A charge-trap memory cell is programmed by gate pulses that drive electrons through a thin oxide into a nitride layer. The stored charge weakens the oxide field $F$, and with it the tunnelling current. In a staircase, each pulse is $\delta V=0.5$ V higher than the last. **How much does the cell's threshold voltage rise per pulse, and what does the pulse length change?**

The data sheet is calculated from an ideal tunnelling law in which every injected electron is trapped and stays. Here $V$ is the voltage across the layer stack and $L=14.62$ nm its oxide-equivalent thickness. The threshold shift is $\Delta V_T=V-LF$.

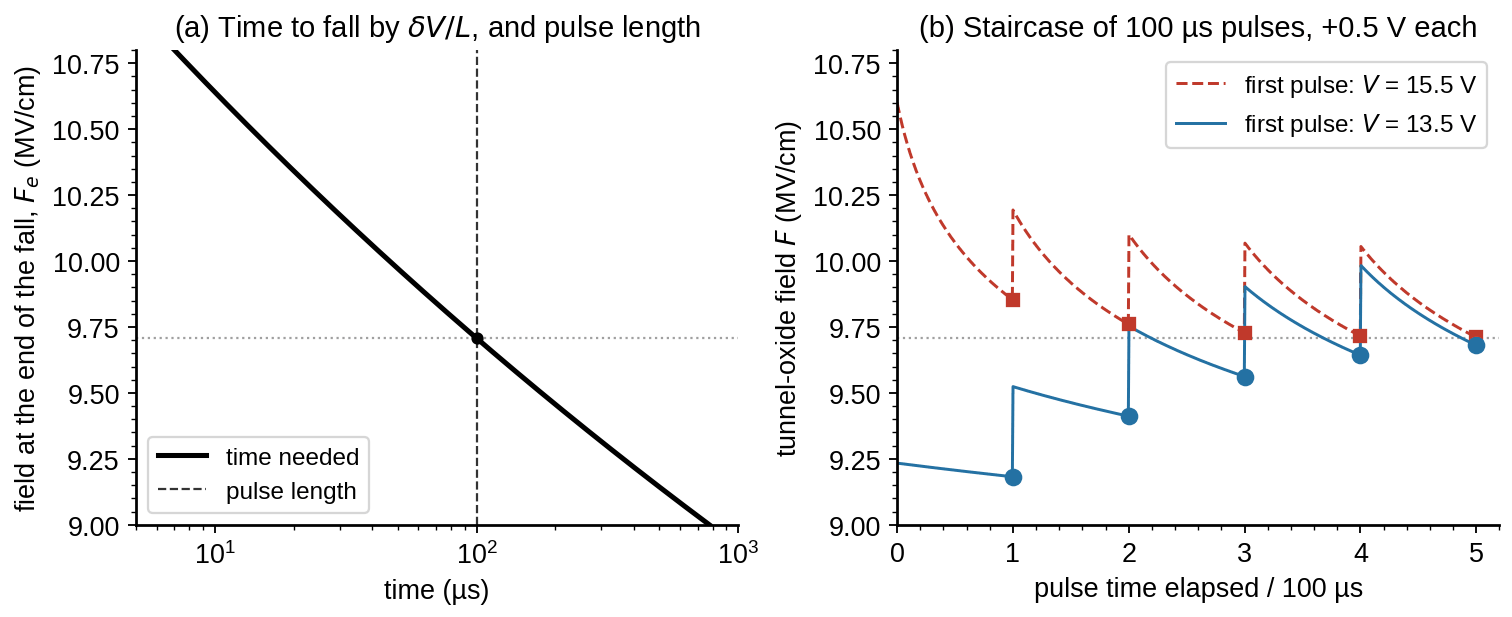

**Step 1: Turn a falling field into a threshold gain.** During one pulse $V$ is constant, so the threshold rises by $L$ times the fall in $F$. A fall of 1 MV/cm (0.1 V/nm) is worth 1.46 V.

Take the first pulse of each staircase in (b). The red curve drops by about 0.75 MV/cm, a gain of 1.1 V. The blue curve drops by about 0.05 MV/cm, a gain of only 0.07 V. So far, the gain depends strongly on the starting voltage.

**Step 2: Find the balance.** Each vertical jump in (b) is the same:

$$\frac{\delta V}{L}=\frac{0.5\ \text{V}}{14.62\ \text{nm}}=0.34\ \text{MV/cm}.$$

The black curve in (a) gives the time needed to undo this jump, ending at field $F_e$. Follow the dashed vertical line to the black curve and read off $F_e$: there, one pulse removes exactly what one step adds.

**Step 3: Check that the cell finds this balance.** Carry that field across to (b) and compare it with the markers. Pulses ending above it remove more than a jump; those ending below it remove less. The red squares therefore descend and the blue circles climb towards the same level. Once there, $F_e$ repeats, and $\Delta V_T=V-LF_e$ must rise by the full 0.5 V per pulse. The voltage step sets the gain; the tunnelling law sets the field at which it happens.

**Step 4: Shorten the pulses to 10 µs.** Move to $10^1$ µs in (a). The balance field is higher by about 0.93 MV/cm, so at the same $V$ the settled threshold is lower by

$$0.93\times1.46\ \text{V}\approx1.4\ \text{V}.$$

The gain per pulse is still 0.5 V.

**Answer.** After settling, the threshold rises by 0.5 V per pulse for either pulse length. Tenfold shorter pulses program ten times faster in pulse time, at the price of about 1.4 V more gate voltage for the same threshold and a higher field in the oxide. In a real cell the traps fill up, and the gain then drops below the voltage step.